# Coverage relaxation and the etch burst after ion switch-on

### 1. What is being counted

A flat solid surface carries $N_0$ adsorption sites per unit area. Each site holds at most one etchant atom, and the coverage $\theta$ is the occupied fraction, so that the adsorbed layer contains $N_0\theta$ etchant atoms per unit area. All fluxes are numbers per unit area and time. The ion flux is $G_i$. The neutral flux $G_n$ counts etchant *atoms*, whether they arrive free or bound in molecules: a molecule with two etchant atoms contributes two.

The derivation rests on five premises, which also fix its range of validity.

- **P1, one variable.** The surface is uniform and its state is described by $\theta$. Removing solid uncovers new sites, so $N_0$ stays constant. No etchant is stored below the surface.
- **P2, adsorption.** The fraction $s(1-\theta)$ of the arriving etchant atoms is retained, where $0<s\le 1$ is the sticking coefficient of the bare surface. This linear law is taken to hold for a molecular etchant too.
- **P3, ion-enhanced removal.** An ion removes on average $Y\theta$ atoms of the solid. Thus $Y$ is the yield at full coverage, for the fixed energy and angle of the beam. The products leave at once and do not return.
- **P4, stoichiometry.** Each solid atom removed takes $\nu$ adsorbed etchant atoms with it. There is no other loss of etchant and no other removal of solid. Comment 10 relaxes this premise.
- **P5, the step.** The ion flux is zero just before $t=0$ and has the constant value $G_i$ from $t=0$ on. The quantities $G_n$, $G_i$, $s$, $Y$, $\nu$ and $N_0$ are positive and do not depend on time or coverage. The coverage at switch-on is $\theta_0$, with $0\le\theta_0\le 1$.

### 2. Why the factor ν enters the balance (2) but not equation (1)

Two species are being counted. By P3, the number of *solid* atoms removed per unit area and time, called the etch flux, is

$$R(t)=Y G_i\,\theta(t). \tag{1}$$

For a solid with $n$ atoms per unit volume, the surface recedes at the speed $R/n$.

By P4, the layer loses *etchant* atoms at the rate $\nu R$. By P2, it gains them at the rate $sG_n(1-\theta)$. The content $N_0\theta$ changes by gain minus loss, and the constant $N_0$ can be taken out of the derivative:

$$N_0\frac{d\theta}{dt}=A(1-\theta)-B\theta,\qquad A\equiv sG_n,\quad B\equiv\nu Y G_i. \tag{2}$$

Here $A$ is the adsorption flux onto a bare surface and $B$ is the consumption flux from a full one. At $\theta=0$ the right side equals $A>0$, and at $\theta=1$ it equals $-B<0$. A coverage that starts between 0 and 1 therefore cannot leave that interval.

### 3. Why the site density is absent from the steady state

Setting the left side of (2) to zero gives $A(1-\theta_{ss})=B\theta_{ss}$, hence

$$\theta_{ss}=\frac{A}{A+B},\qquad 1-\theta_{ss}=\frac{B}{A+B}. \tag{3}$$

The steady etch flux is $R_{ss}=YG_i\theta_{ss}$. With $YG_i=B/\nu$ it equals $AB/[\nu(A+B)]$, and its reciprocal separates into two terms:

$$\frac{1}{R_{ss}}=\frac{1}{YG_i}+\frac{\nu}{sG_n}. \tag{4}$$

Both terms are positive, so $R_{ss}$ lies below the flux $YG_i$ that the ions would remove from a full surface, and below the flux $sG_n/\nu$ that adsorption on a bare surface could sustain. The site density multiplied the time derivative and has dropped out with it. Steady etch rates therefore carry no information on $N_0$.

### 4. Why opposing processes give rates that add

Write $\theta=\theta_{ss}+\delta$ and insert this in (2):

$$N_0\frac{d\delta}{dt}=\big[A(1-\theta_{ss})-B\theta_{ss}\big]-A\delta-B\delta.$$

The bracket vanishes by (3). The two remaining terms have the same sign because a surplus of coverage acts twice: it blocks sites, lowering adsorption by $A\delta$, and it feeds the ion-driven reaction, raising consumption by $B\delta$. Both changes reduce the surplus. Hence

$$\frac{d\delta}{dt}=-\frac{\delta}{\tau},\qquad \boxed{\frac{1}{\tau}=\frac{A+B}{N_0}=\frac{sG_n+\nu YG_i}{N_0}}. \tag{5}$$

No term has been dropped. Equation (2) is linear in $\theta$, so (5) holds for a departure $\delta$ of any admissible size, and $\tau$ does not depend on $\theta_0$.

To solve (5), multiply by $e^{t/\tau}$, which turns it into $d(\delta e^{t/\tau})/dt=0$. The product $\delta e^{t/\tau}$ thus keeps its initial value $\theta_0-\theta_{ss}$, and the unique solution is

$$\theta(t)=\theta_{ss}+(\theta_0-\theta_{ss})\,e^{-t/\tau}. \tag{6}$$

Comparing (3) with (5) gives two further forms of the relaxation time:

$$\tau=\frac{N_0}{A}\,\theta_{ss}=\frac{N_0}{B}\,(1-\theta_{ss}). \tag{7}$$

Since $0<\theta_{ss}<1$, the time $\tau$ is shorter than both the filling time $N_0/A$ and the emptying time $N_0/B$.

### 5. What jumps at switch-on and what does not

By (2), the magnitude of $d\theta/dt$ cannot exceed $\max(A,B)/N_0$. A function with a bounded derivative is continuous, so the first ions meet the coverage $\theta_0$ that was present before they arrived. The etch flux (1) contains $G_i$ as a factor and jumps with it, from zero to

$$R_0=YG_i\theta_0 .$$

Inserting (6) in (1) gives its later course:

$$R(t)=R_{ss}+YG_i(\theta_0-\theta_{ss})\,e^{-t/\tau}. \tag{8}$$

If $\theta_0>\theta_{ss}$, the etch flux starts above its steady value and falls monotonically towards it. This overshoot is the etch burst, and its relative height is $R_0/R_{ss}=\theta_0/\theta_{ss}$. If $\theta_0=\theta_{ss}$ there is no transient. If $\theta_0<\theta_{ss}$, the etch flux starts low and rises while the layer fills.

### 6. What the excess is measured against

Let $Q(t)$ be the number of solid atoms removed per unit area since switch-on. Integrating (8) with $\int_0^t e^{-t'/\tau}dt'=\tau(1-e^{-t/\tau})$ gives

$$Q(t)=R_{ss}\,t+YG_i(\theta_0-\theta_{ss})\,\tau\,\big(1-e^{-t/\tau}\big). \tag{9}$$

The first term is what a surface would lose if it etched at the *new* steady rate from $t=0$. The excess is defined against this reference, as the limit of $Q(t)-R_{ss}t$ at long times:

$$\boxed{\Delta Q=\int_0^\infty\big[R(t)-R_{ss}\big]\,dt=YG_i\,(\theta_0-\theta_{ss})\,\tau}. \tag{10}$$

It equals the initial overshoot $R_0-R_{ss}$ multiplied by $\tau$, and it has the sign of $\theta_0-\theta_{ss}$. By (9), the fraction $1-e^{-t/\tau}$ of it has been collected at time $t$.

The etch flux forgets the initial state, but the amount removed keeps a record of it. At long times $Q(t)$ approaches the straight line $R_{ss}t+\Delta Q$, so the etched depth retains the offset $\Delta Q/n$. The same line can be written $R_{ss}(t+t^*)$, with the lead time

$$t^*=\frac{\Delta Q}{R_{ss}}=\tau\,\frac{\theta_0-\theta_{ss}}{\theta_{ss}}. \tag{11}$$

A yield obtained by dividing the total removal by the ion dose $G_it$ is therefore

$$\frac{Q(t)}{G_it}=Y\theta_{ss}\left[1+\frac{t^*}{t}\big(1-e^{-t/\tau}\big)\right]. \tag{12}$$

At long times its departure from the steady yield $Y\theta_{ss}$ decays as $1/t$, whereas that of the instantaneous yield $R/G_i$ decays exponentially.

### 7. Why the excess is not the lost etchant divided by ν

Take $\theta_0>\theta_{ss}$. During the transient the layer loses $N_0(\theta_0-\theta_{ss})$ etchant atoms per unit area. Dividing this by $\nu$ would give the excess if adsorption ran at its steady rate throughout. The adsorption flux is, however, $A(1-\theta_{ss})-A\delta$, which is lower than the steady value as long as the surplus $\delta$ blocks sites.

To account for this, integrate $N_0\,d\delta/dt=-A\delta-B\delta$ from zero to infinity. The left side gives $-N_0(\theta_0-\theta_{ss})$. By (1) and (10), $B\int_0^\infty\delta\,dt=\nu\,\Delta Q$. Therefore

$$N_0(\theta_0-\theta_{ss})=\nu\,\Delta Q+A\int_0^\infty\delta\,dt. \tag{13}$$

The first term on the right is the etchant carried away by the excess products. The second is the etchant that makes up for the shortfall in adsorption. Both contain the same integral, $\int_0^\infty\delta\,dt=(\theta_0-\theta_{ss})\tau$, so they stand in the ratio $B:A$. The share that produces excess etching is $B/(A+B)=1-\theta_{ss}$, which gives

$$\Delta Q=\frac{N_0}{\nu}\,(\theta_0-\theta_{ss})(1-\theta_{ss}). \tag{14}$$

Inserting the last form of (7) in (10) gives the same expression for either sign of $\theta_0-\theta_{ss}$.

Equation (14) bounds the excess. It increases with $\theta_0$, so its extremes at fixed fluxes lie at $\theta_0=1$ and $\theta_0=0$. There it equals $(N_0/\nu)(1-\theta_{ss})^2$ and $-(N_0/\nu)\theta_{ss}(1-\theta_{ss})$, respectively. Because $\theta_{ss}(1-\theta_{ss})\le 1/4$,

$$-\frac{N_0}{4\nu}\le\Delta Q<\frac{N_0}{\nu}. \tag{15}$$

Under P1 to P5, no choice of fluxes makes the excess reach the number of solid atoms that one full adsorbed layer can carry away.

### 8. Where the initial coverage comes from

With the ions off and the gas on, (2) applies with $B=0$. The steady coverage is then 1, and the relaxation time is

$$\tau_d=\frac{N_0}{A}=\frac{\tau}{\theta_{ss}}.$$

Recovery without ions is thus slower than relaxation under the beam. Suppose the beam is interrupted during steady etching for a time $t_d$. The solution (6), with starting value $\theta_{ss}$, final value 1 and time constant $\tau_d$, gives the coverage at the next switch-on:

$$\theta_0=1-(1-\theta_{ss})\,e^{-t_d/\tau_d}.$$

Then $\theta_0-\theta_{ss}=(1-\theta_{ss})(1-e^{-t_d/\tau_d})$, and (14) becomes

$$\Delta Q=\Delta Q_{sat}\big(1-e^{-t_d/\tau_d}\big),\qquad \Delta Q_{sat}=\frac{N_0}{\nu}\left(\frac{x}{1+x}\right)^2,\qquad x\equiv\frac{B}{A}. \tag{16}$$

A long interruption saturates the surface and gives the largest burst, $\Delta Q_{sat}$. The derivative of $[x/(1+x)]^2$ is $2x/(1+x)^3>0$, so this burst grows with the ratio of ion flux to neutral flux.

For $x\to0$, $\Delta Q_{sat}$ behaves as $(N_0/\nu)x^2$. One power of $G_i$ comes from the removal rate and the other from the depletion $1-\theta_{ss}$. For $x\to\infty$ at fixed $A$, the height of the burst grows in proportion to $G_i$ while its duration shrinks as $1/G_i$, and the area tends to $N_0/\nu$.

### 9. What one transient determines

For a saturated start, the curve (8) is fixed by three numbers: $R_0$, $R_{ss}$ and $\tau$. With $\theta_0=1$ one has $R_0=YG_i=B/\nu$ and $\theta_{ss}=R_{ss}/R_0$. Equation (7) gives $N_0=B\tau/(1-\theta_{ss})$, and (3) gives $A=B\theta_{ss}/(1-\theta_{ss})$. Hence

$$Y=\frac{R_0}{G_i},\qquad \frac{N_0}{\nu}=\frac{\tau R_0^2}{R_0-R_{ss}},\qquad \frac{s}{\nu}=\frac{R_0R_{ss}}{G_n\,(R_0-R_{ss})}. \tag{17}$$

Multiplying $N_0$, $s$ and $\nu$ by a common factor multiplies both sides of (2) by that factor and leaves (1) unchanged. The etch flux therefore cannot separate these three parameters, and one of them must be supplied independently.

### 10. What changes if the solid is also removed in other ways

Replace P4 by a premise that admits two more channels. A spontaneous reaction removes $k\theta$ solid atoms per unit area and time, each again taking $\nu$ etchant atoms. Physical sputtering of the bare fraction removes $Y_pG_i(1-\theta)$ solid atoms and consumes no etchant. Both $k$ and $Y_p$ are non-negative constants. With $C\equiv\nu k$,

$$N_0\frac{d\theta}{dt}=A(1-\theta)-(B+C)\theta,\qquad R=(YG_i+k)\theta+Y_pG_i(1-\theta).$$

The balance is (2) with $B+C$ in place of $B$, so the steps of comment 4 give

$$\theta'_{ss}=\frac{A}{A+B+C},\qquad \frac{1}{\tau'}=\frac{A+B+C}{N_0}.$$

The etch flux is still linear in $\theta$, now with slope $YG_i+k-Y_pG_i$. Its departure from the new steady value is this slope times $\theta-\theta'_{ss}$, and integration over time gives

$$\Delta Q'=(YG_i+k-Y_pG_i)\,(\theta_0-\theta'_{ss})\,\tau'. \tag{18}$$

A long wait without ions now leaves $\theta_0=A/(A+C)$, which exceeds $\theta'_{ss}$ because $B>0$. From this start, a burst occurs if $YG_i+k>Y_pG_i$, that is, if the covered surface etches faster than the bare one. For $k=Y_p=0$, (18) reduces to (10).

### 11. Numerical illustration: an Ar⁺ beam switched on over silicon in XeF₂

Take XeF₂ as an ideal Maxwellian gas at rest, with pressure $p$ = 0.001 Pa, temperature $T$ = 300 K and molecular mass $m$ = 169.3 amu. By kinetic theory, the flux of molecules onto the surface is $p/\sqrt{2\pi mk_BT}$. The etchant atoms are fluorine, two per molecule, and the xenon is assumed to leave without occupying a site. The Ar⁺ beam has the current density $J$ = 0.1 A/m², and each ion carries the elementary charge $e$. The fluxes are

- $G_n=2p/\sqrt{2\pi mk_BT}$ = 2.34 × 10¹⁵ cm⁻² s⁻¹,
- $G_i=J/e$ = 6.24 × 10¹³ cm⁻² s⁻¹.

The silicon surface is represented by a model obeying P1 to P5, with the assumed parameters $N_0$ = 10¹⁵ cm⁻², $s$ = 0.2, $Y$ = 5, $\nu$ = 4 (removal as SiF₄) and $n$ = 5 × 10²² cm⁻³. All results below belong to this model.

Equation (2) has $A$ = 4.68 × 10¹⁴ cm⁻² s⁻¹ and $B$ = 1.25 × 10¹⁵ cm⁻² s⁻¹. Equations (3) and (5) then give $\theta_{ss}$ = 0.273 and $\tau$ = 0.583 s. For a saturated start, $\theta_0=1$, equations (6), (8) and (9) give the following course.

| $t/\tau$ | $\theta$ | $R$ (cm⁻² s⁻¹) | $Q-R_{ss}t$ (cm⁻²) |
|---|---|---|---|
| 0 | 1 | 3.12 × 10¹⁴ | 0 |
| 1 | 0.540 | 1.69 × 10¹⁴ | 8.36 × 10¹³ |
| 2 | 0.371 | 1.16 × 10¹⁴ | 1.14 × 10¹⁴ |
| 3 | 0.309 | 9.64 × 10¹³ | 1.26 × 10¹⁴ |
| $\infty$ | 0.273 | 8.50 × 10¹³ | 1.32 × 10¹⁴ |

The etch speed starts at 0.0624 nm/s, which is 3.67 times its steady value of 0.0170 nm/s. The excess (10) is $\Delta Q$ = 1.32 × 10¹⁴ silicon atoms per cm², or the fraction 0.529 of the upper bound $N_0/\nu$. It corresponds to a depth offset of 0.0265 nm and to a lead time $t^*$ = 1.56 s.

The time $t$ since switch-on runs along the horizontal axis of the plot, which shows the etch speed $R/n$ from (8) for $\theta_0=1$, $1/2$ and $0$, with the fluxes and model parameters above held fixed. The two starts above $\theta_{ss}$ = 0.273 give a burst and the bare surface gives a rise from zero, but all three curves approach the same steady speed with the same time constant $\tau$ = 0.583 s. The area between each curve and the steady line, taken over all times, is the depth offset $\Delta Q/n$, which is negative for the bare start.

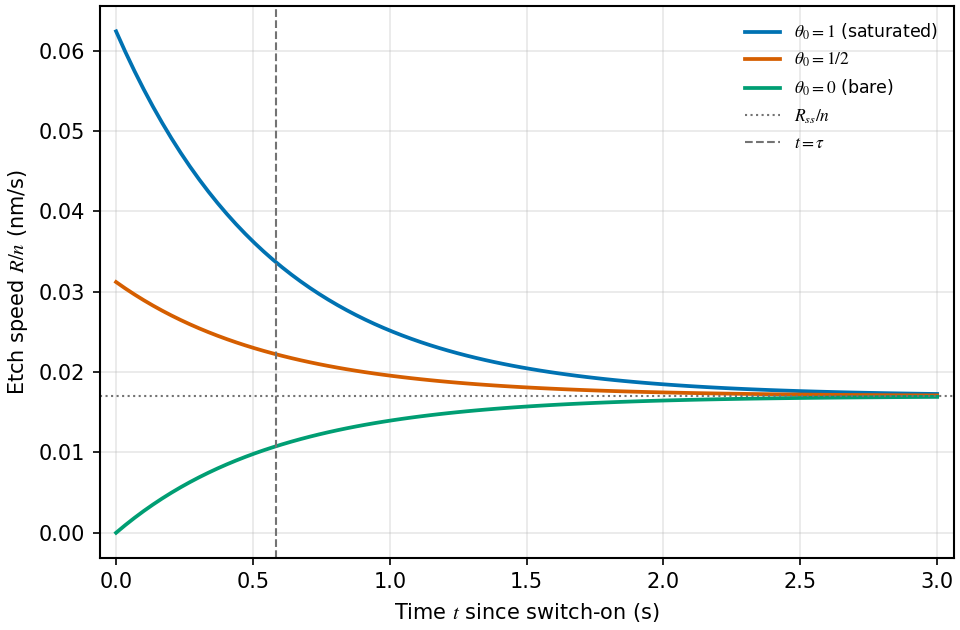

In the balance (13), the layer loses 7.27 × 10¹⁴ fluorine atoms per cm². Of these, 5.29 × 10¹⁴ leave with the excess products and 1.98 × 10¹⁴ make up for the shortfall in adsorption. After an interruption of the beam, the burst recovers according to (16) with $\tau_d$ = 2.14 s.

Adding the channels of comment 10, with the assumed values $k$ = 2 × 10¹³ cm⁻² s⁻¹ and $Y_p$ = 0.5, lowers the coverage after a long wait to 0.854. The coverage then relaxes to $\theta'_{ss}$ = 0.260 with $\tau'$ = 0.557 s, and the excess (18) takes the smaller value $\Delta Q'$ = 9.94 × 10¹³ silicon atoms per cm².